Dear colleague,

You can read the diffusion coefficient of a melt from the Laplace transform of its velocity correlation at small $s$, and the initial curvature of that correlation from large $s$. Both readings rest on limit theorems, which I derive once in the time domain and once in the complex plane.

## Conventions and statement

Let $f(t)$ be real or complex, piecewise continuous for $t>0$, and bounded by $|f(t)|\le Me^{\gamma t}$ with constants $M>0$ and $\gamma\ge0$. Its transform is

$$F(s)=\int_0^\infty e^{-st}f(t)\,dt,\qquad \operatorname{Re}s>\gamma .$$

The initial- and final-value theorems are

$$f(0^+)=\lim_{s\to+\infty}sF(s), \tag{1}$$

$$f(\infty)=\lim_{s\to0^+}sF(s), \tag{2}$$

with both limits taken along the real axis. Each holds under either of two premises.

**Premise A.** The limit of $f$ on the left-hand side exists and is finite.

**Premise B.** The function $f$ is continuous for $t>0$. For some $\sigma>0$, $F$ continues analytically to the half-plane $\operatorname{Re}s\ge-\sigma$, apart from at most a simple pole at $s=0$. In that half-plane $F(s)=a/s+O(|s|^{-2})$ uniformly as $|s|\to\infty$, with a constant $a$.

## First derivation: a weighted average in time

Take premise A. For real $s>0$ the weight $se^{-st}$ is positive and has unit integral over $t>0$. Thus $sF(s)$ is an average of $f$, and for any constant $q$

$$sF(s)-q=\int_0^\infty se^{-st}\,[f(t)-q]\,dt. \tag{3}$$

For the initial value put $q=a=f(0^+)$. Given $\varepsilon>0$, choose $\eta>0$ such that $|f-a|<\varepsilon$ for $0<t<\eta$. This interval contributes at most $\varepsilon$ to the modulus of (3). Beyond it, $|f-a|\le(M+|a|)e^{\gamma t}$, so for $s>\gamma$

$$|sF(s)-a|\le\varepsilon+(M+|a|)\,\frac{s}{s-\gamma}\,e^{-(s-\gamma)\eta}.$$

At fixed $\eta$ the last term vanishes as $s\to+\infty$. Since $\varepsilon$ is arbitrary, (1) follows.

For the final value put $q=b=f(\infty)$, and choose $t_1$ such that $|f-b|<\varepsilon$ for $t>t_1$. The function $f$ is then bounded, so $F$ converges for every $s>0$. Times beyond $t_1$ contribute at most $\varepsilon$ to the modulus of (3). At earlier times use $e^{-st}\le1$:

$$|sF(s)-b|\le s\int_0^{t_1}|f(t)-b|\,dt+\varepsilon .$$

The integral is finite and independent of $s$, so the first term vanishes as $s\to0^+$. Since $\varepsilon$ is arbitrary, (2) follows.

## Second derivation: moving the inversion contour

Now take premise B, and suppose nothing about the limits of $f$. Here $a$ and $b$ are defined by the transform: $a$ is the limit of $sF$ at infinity, and $b$ is the residue of $F$ at the origin, which equals the limit of $sF$ there.

Choose $\lambda>\sigma$ and subtract two elementary terms:

$$g(t)=f(t)-b-(a-b)e^{-\lambda t}, \tag{4}$$

$$G(s)=F(s)-\frac bs-\frac{a-b}{s+\lambda}.$$

The term $b/s$ removes the pole at the origin, and the new pole at $-\lambda$ lies to the left of $-\sigma$. Hence $G$ is analytic throughout $\operatorname{Re}s\ge-\sigma$. Rearranged as

$$G(s)=\left[F(s)-\frac as\right]+\frac{(a-b)\lambda}{s(s+\lambda)},$$

it is seen to be $O(|s|^{-2})$, and so it is absolutely integrable along every vertical line in that half-plane.

For $c>\gamma$ the function $e^{-ct}g(t)$ is integrable and continuous on $t>0$, and its Fourier transform $G(c+iy)$ is integrable. The Fourier inversion theorem then gives the Bromwich integral

$$g(t)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{(c+iy)t}\,G(c+iy)\,dy,\qquad t>0. \tag{5}$$

For the initial value let $t\to0^+$. For $t$ below any fixed bound the integrand is dominated by a constant times $|G(c+iy)|$, so dominated convergence gives

$$g(0^+)=\frac1{2\pi}\int_{-\infty}^{\infty}G(c+iy)\,dy .$$

Close this path to the right with a semicircle of radius $R$. The arc has length $\pi R$ and carries an integrand of order $R^{-2}$, so its contribution vanishes as $R\to\infty$. No singularity is enclosed, and Cauchy's theorem gives $g(0^+)=0$. By (4), $f(0^+)$ exists and equals $b+(a-b)=a$, which is (1).

For the final value move the line in (5) left to $\operatorname{Re}s=-\sigma$. No singularity is crossed. The horizontal connecting segments at height $\pm R$ have fixed length and an integrand of order $R^{-2}$, so they contribute nothing in the limit. On the new line $|e^{st}|=e^{-\sigma t}$, whence

$$|g(t)|\le\frac{e^{-\sigma t}}{2\pi}\int_{-\infty}^{\infty}|G(-\sigma+iy)|\,dy .$$

Together with (4) and $\lambda>\sigma$, this gives

$$f(t)=b+O(e^{-\sigma t}). \tag{6}$$

So $f(\infty)$ exists and equals $b$, which is (2).

## What each route assumes

**Both routes** use the bound on $f$, which excludes an impulse at $t=0$. An impulse $w\,\delta(t)$, counted wholly inside the integral, adds $ws$ to $sF$, and the limit in (1) then diverges.

**The first route** assumes that the limit of $f$ exists, and needs $F$ on the real axis alone. It requires no analyticity at the origin. For example, $f=(1+t)^{-3/2}$ tends to zero and obeys (2), although

$$F'(s)=-\int_0^\infty \frac{t\,e^{-st}}{(1+t)^{3/2}}\,dt$$

diverges as $s\to0^+$. If $sF$ were analytic at the origin, where it vanishes, $F$ would be analytic too and $F'$ finite. Thus the first route covers a power-law tail that premise B excludes.

The first route cannot be run backwards. The right side of (2), when it exists, is by definition the *Abel mean* of $f$, and it can exist when $f(\infty)$ does not. For $f=\cos\omega t$ with $\omega>0$ you get $sF=s^2/(s^2+\omega^2)\to0$, while $f$ keeps oscillating. The poles at $\pm i\omega$ violate premise B.

**The second route** assumes analyticity and decay of the transform. In return it proves that the limits exist, and it supplies the rate (6). Its initial-value step uses the half-plane to the right of $c$; its final-value step needs the continuation past the imaginary axis.

If $F$ is rational, with numerator of lower degree than denominator, the decay condition holds automatically and the poles are finite in number. Premise B then reduces to a simple test: $sF$ must have no pole in $\operatorname{Re}s\ge0$.

For general $F$, analyticity of $sF$ in $\operatorname{Re}s\ge0$ is not sufficient. Take $f=e^{it^2}$ and real $s>0$, and rotate the integration path to $t=re^{i\pi/4}$. On the connecting arc of radius $R$ the integrand is bounded by $e^{-sR/\sqrt2}$, so the arc drops out and

$$F(s)=e^{i\pi/4}\int_0^\infty \exp\!\left(-r^2-s\,e^{i\pi/4}r\right)dr .$$

The Gaussian factor makes this an entire function of $s$, and $sF\to0$ at the origin. Yet $f$ circles the origin forever at unit modulus. Zero is its Abel mean, and the part of premise B that fails is the decay condition.

## Diffusion in a model melt

Take classical atoms of mass $m$ in equilibrium at temperature $T$. For one Cartesian velocity component define $C(t)=\langle v_x(t)v_x(0)\rangle$, with $C_0=C(0)=k_BT/m$ by equipartition. Stationarity gives $|C|\le C_0$ and

$$D(t)\equiv\frac12\frac{d}{dt}\langle\Delta x^2\rangle=\int_0^tC(t')\,dt' .$$

The diffusion coefficient is $D_\infty=\lim_{t\to\infty}D(t)$. Define the memory kernel $K$, taken bounded and continuous, by

$$\dot C(t)=-\int_0^tK(t-t')\,C(t')\,dt' .$$

With a tilde marking transforms, the convolution theorem gives $s\tilde C-C_0=-\tilde K\tilde C$, so

$$s\tilde D(s)=\tilde C(s)=\frac{C_0}{s+\tilde K(s)} .$$

If $K$ is absolutely integrable with nonzero integral, and $D(t)$ satisfies premise A or B, then (2) yields

$$D_\infty=\frac{k_BT}{m\int_0^\infty K(t)\,dt}. \tag{7}$$

Now assume $K=\Omega^2e^{-t/\tau}$ with positive $\Omega$ and $\tau$. Then $\tilde K=\Omega^2/(s+1/\tau)$ and

$$\tilde C(s)=C_0\,\frac{s+1/\tau}{s^2+s/\tau+\Omega^2}.$$

The two poles have sum $-1/\tau$ and product $\Omega^2$, so both have negative real parts. Premise B holds for $D(t)$, and (7) becomes $D_\infty=k_BT/(m\Omega^2\tau)$.

The memory equation gives $\dot C(0)=0$, so $\ddot C$ has the transform $s^2\tilde C-sC_0=-C_0\Omega^2s/(s^2+s/\tau+\Omega^2)$. Applying (1) gives $\ddot C(0^+)=-\Omega^2C_0$. Within this model, the initial curvature of your correlation therefore fixes $\Omega$, and the diffusion coefficient then fixes $\tau$.

For $\Omega\tau>1/2$ put $\kappa=1/(2\tau)$ and $\omega_1=\sqrt{\Omega^2-\kappa^2}$. Partial fractions give

$$C(t)=C_0e^{-\kappa t}\left(\cos\omega_1t+\frac{\kappa}{\omega_1}\sin\omega_1t\right),$$

$$\frac{D(t)}{D_\infty}=1-e^{-\kappa t}\left(\cos\omega_1t+\frac{\kappa-\Omega^2\tau}{\omega_1}\sin\omega_1t\right).$$

The last bracket oscillates with amplitude $\Omega^2\tau/\omega_1$. The relative deviation of $D(t)$ from $D_\infty$ is thus at most a chosen tolerance $p$ for all times beyond

$$t_p=2\tau\ln\frac{\Omega^2\tau}{p\,\omega_1}.$$

The first zero of $C$ lies at $t_0=[\pi-\arctan(\omega_1/\kappa)]/\omega_1$, where $D(t_0)/D_\infty=1+\Omega\tau e^{-\kappa t_0}$.

For a model silicon melt take $m$ = 28.085 amu and $T$ = 1800 K, with the assumed parameters $\Omega$ = 30 ps⁻¹ and $\tau$ = 0.04 ps. The model then has $\omega_1$ = 27.3 ps⁻¹ and $D_\infty$ = 1.48 × 10⁻⁴ cm²/s. If you stop integrating its correlation at the first zero, $t_0$ = 0.0734 ps, you overestimate $D_\infty$ by 48 percent. If you integrate to $t_p$ = 0.391 ps or beyond, the error is at most 1 percent.

Why does stopping at the first zero give so large an error? The plot shows $C(t)/C_0$ and the running integral $D(t)/D_\infty$ for $\Omega$ = 30 ps⁻¹ and $\tau$ = 0.04 ps: at $t_0$, where $C$ first changes sign, $D(t)$ is at its maximum of 1.48 times $D_\infty$. The negative lobe of $C$ then pulls the integral back down, and by $t_p$ its oscillation about $D_\infty$ has all but died out.

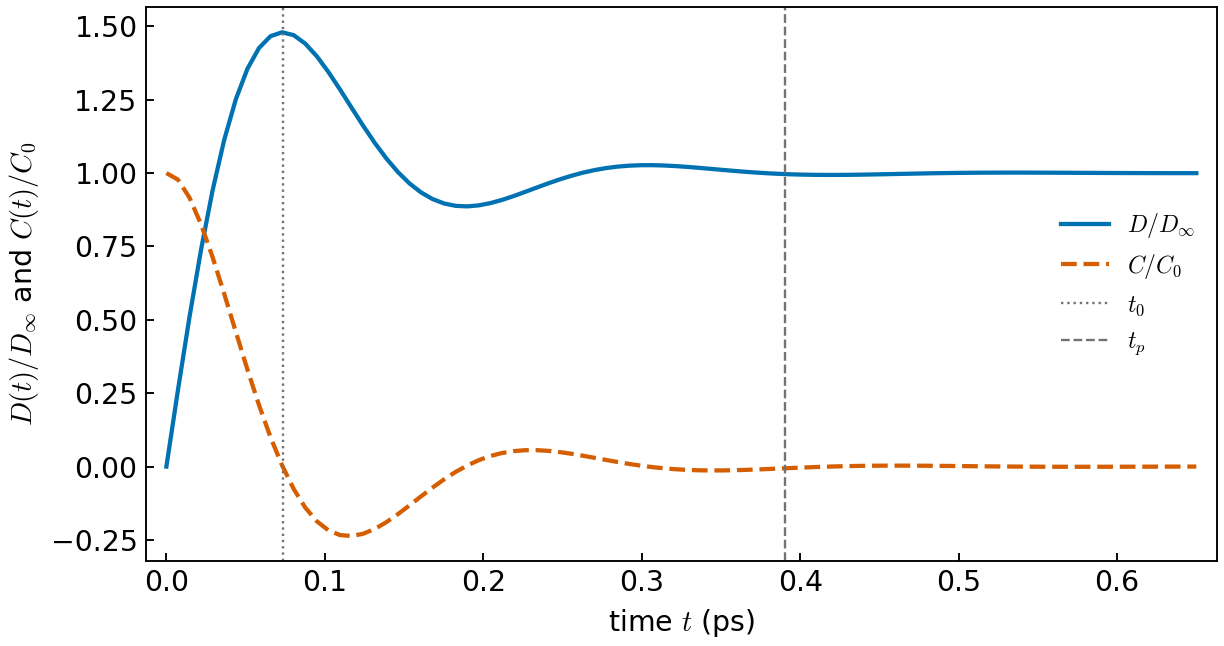

Finally, let the memory persist, so that $K=\Omega^2$ at all times. Then $s\tilde D=C_0s/(s^2+\Omega^2)$ has poles on the imaginary axis, and $D(t)=(C_0/\Omega)\sin\Omega t$ has no limit. Neither premise holds for the final value, and the zero that you obtain as $s\to0^+$ is the Abel mean of this oscillation.